# When is a trap-lifetime measurement "small signal"?

The lifetimes for recombination through a finite density of traps rest on a linearisation. This page restores the terms it drops and evaluates them for a model of gold-doped high-resistivity silicon.

## Where the assumption enters

Premises: uniform pair generation at rate $G$, no currents, nondegenerate carriers, and one trap level with two charge states as the sole recombination path. Of the trap density $N_t$, a fraction $f$ holds an electron, with equilibrium value $f_0=n_0/(n_0+n_1)$. Here $n_1$ and $p_1$ are the carrier densities at which emission balances capture for a half-filled level, and $n_0p_0=n_1p_1=n_i^2$.

The net capture rates are

$$U_n=c_n[nN_t(1-f)-n_1N_tf],\qquad U_p=c_p[pN_tf-p_1N_t(1-f)].$$

Write $u=\delta n$, $v=\delta p$ and $w=N_t\,\delta f$ for the deviations from equilibrium. Then

$$U_n=au-bw-c_nuw,\qquad U_p=cv+dw+c_pvw,$$

with $a=c_nN_t(1-f_0)$, $b=c_n(n_0+n_1)$, $c=c_pN_tf_0$, $d=c_p(p_0+p_1)$.

**The small-signal assumption drops $c_nuw$ and $c_pvw$.** Generation and capture conserve charge, so $w=v-u$. Setting $U_n=U_p=G$ without the products gives $u=G\tau_n$ and $v=G\tau_p$, where

$$\tau_n=\frac{b+c+d}{D},\quad \tau_p=\frac{a+b+d}{D},\quad D=ac+ad+bc.$$

With $G=0$, the same linear terms give decay rates $x$ that solve $x^2-Sx+D=0$, with $S=a+b+c+d$.

## First correction to the lifetimes

Insert $u=G\tau_n(1+\kappa_nG)$ and $v=G\tau_p(1+\kappa_pG)$ into the full steady-state equations. At order $G^2$, the products act as sources:

$$(a+b)\tau_n\kappa_n-b\tau_p\kappa_p=c_n\tau_n(\tau_p-\tau_n),$$
$$-d\tau_n\kappa_n+(c+d)\tau_p\kappa_p=-c_p\tau_p(\tau_p-\tau_n).$$

The solution is

$$\kappa_n=\frac{\tau_p-\tau_n}{D\tau_n}\left[(c+d)c_n\tau_n-bc_p\tau_p\right],$$
$$\kappa_p=\frac{\tau_p-\tau_n}{D\tau_p}\left[dc_n\tau_n-(a+b)c_p\tau_p\right].$$

For $b,d\to0$ at fixed $a$, $c$, $c_n$ and $c_p$, these reduce to

$$\kappa_nG\to\frac{w}{N_t(1-f_0)},\qquad \kappa_pG\to-\frac{w}{N_tf_0},$$

with $w=G(\tau_p-\tau_n)$ to first order. In this limit, the yardstick is the density of empty or filled traps, not the density of free carriers.

## First correction to the decay rates

Now let a very weak pulse decay on top of steady generation. Linearising about the illuminated state keeps the quadratic for $x$, but shifts its coefficients:

$$a\to a-c_nw,\quad b\to b+c_nu,\quad c\to c+c_pw,\quad d\to d+c_pv.$$

Let a prime denote $d/dG$ at $G=0$. Then $a'=-c_n(\tau_p-\tau_n)$, $b'=c_n\tau_n$, $c'=c_p(\tau_p-\tau_n)$ and $d'=c_p\tau_p$. Differentiating the quadratic gives

$$x'=\frac{S'x-D'}{2x-S},$$

where $S'=a'+b'+c'+d'$ and $D'=a'(c+d)+b'c+c'(a+b)+d'a$.

## Size in the model

All material parameters here are assumed: $n_i$ = 10¹⁰ cm⁻³, $n_0$ = 2 × 10¹⁰ cm⁻³, $n_1$ = 3 × 10¹⁰ cm⁻³, $N_t$ = 10¹⁴ cm⁻³, $c_n$ = 2 × 10⁻⁹ cm³/s and $c_p$ = 10⁻⁷ cm³/s. The generation rate is set to $G$ = 5 × 10¹⁷ cm⁻³ s⁻¹.

| Quantity | Linear value | First correction (%) | Change with all terms kept (%) |
|---|---|---|---|
| $\tau_n$ (µs) | 8.33 | −6.72 | −5.92 |
| $\tau_p$ (µs) | 0.252 | 10.0 | 10.4 |
| slower $x$ (s⁻¹) | 1.20 × 10⁵ | 13.7 | 12.8 |

Here $c>a$, so $w<0$: illumination empties traps. More empty traps shorten $\tau_n$, and fewer filled traps lengthen $\tau_p$. The slower decay rate changes by a larger fraction than $\tau_n$.

The generation rate $G$ is varied in the plot of the changes in $\tau_n$ and the slower $x$, with $N_t$ = 10¹⁴ cm⁻³ and the other material parameters fixed at the values above. For both quantities the first correction follows the full result at low $G$, then increasingly overstates the size of the change.

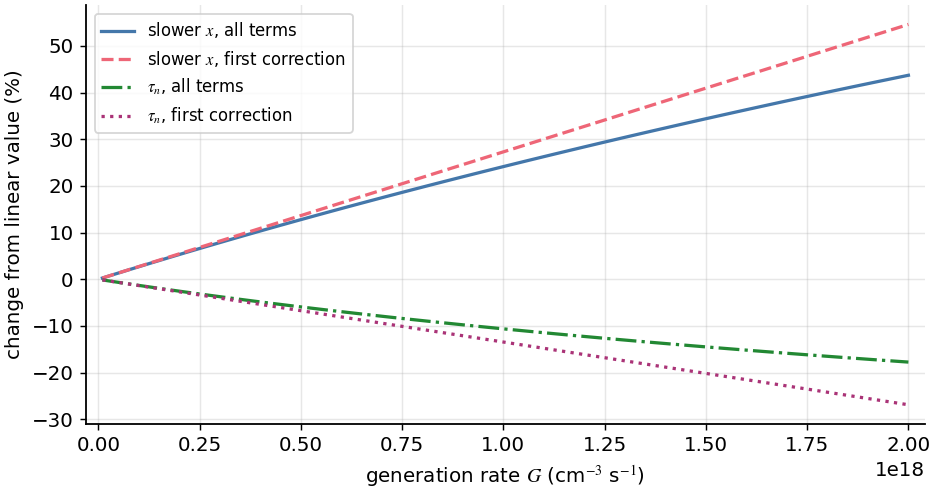

## Why dilute-trap intuition misleads

For $a,c\ll b+d$, both lifetimes tend to the Shockley–Read–Hall value $(b+d)/(ad+bc)$. The fractional correction per unit $\delta n$ then becomes

$$\frac{\kappa_n}{\tau_n}\to\frac{(a-c)(c_nd-c_pb)}{(ad+bc)(b+d)},$$

from which $N_t$ cancels.

With the other parameters unchanged, this dilute-trap correction reaches 1% at $\delta n$ = 1.44 × 10⁸ cm⁻³. At the model's actual trap density, the first correction to $\tau_n$ reaches 1% at $\delta n$ = 6.19 × 10¹¹ cm⁻³, which is above $n_0$. In this model, an excess density larger than $n_0$ therefore does not by itself rule out the linear electron lifetime. Compare $|w|$ with the empty and filled trap densities instead.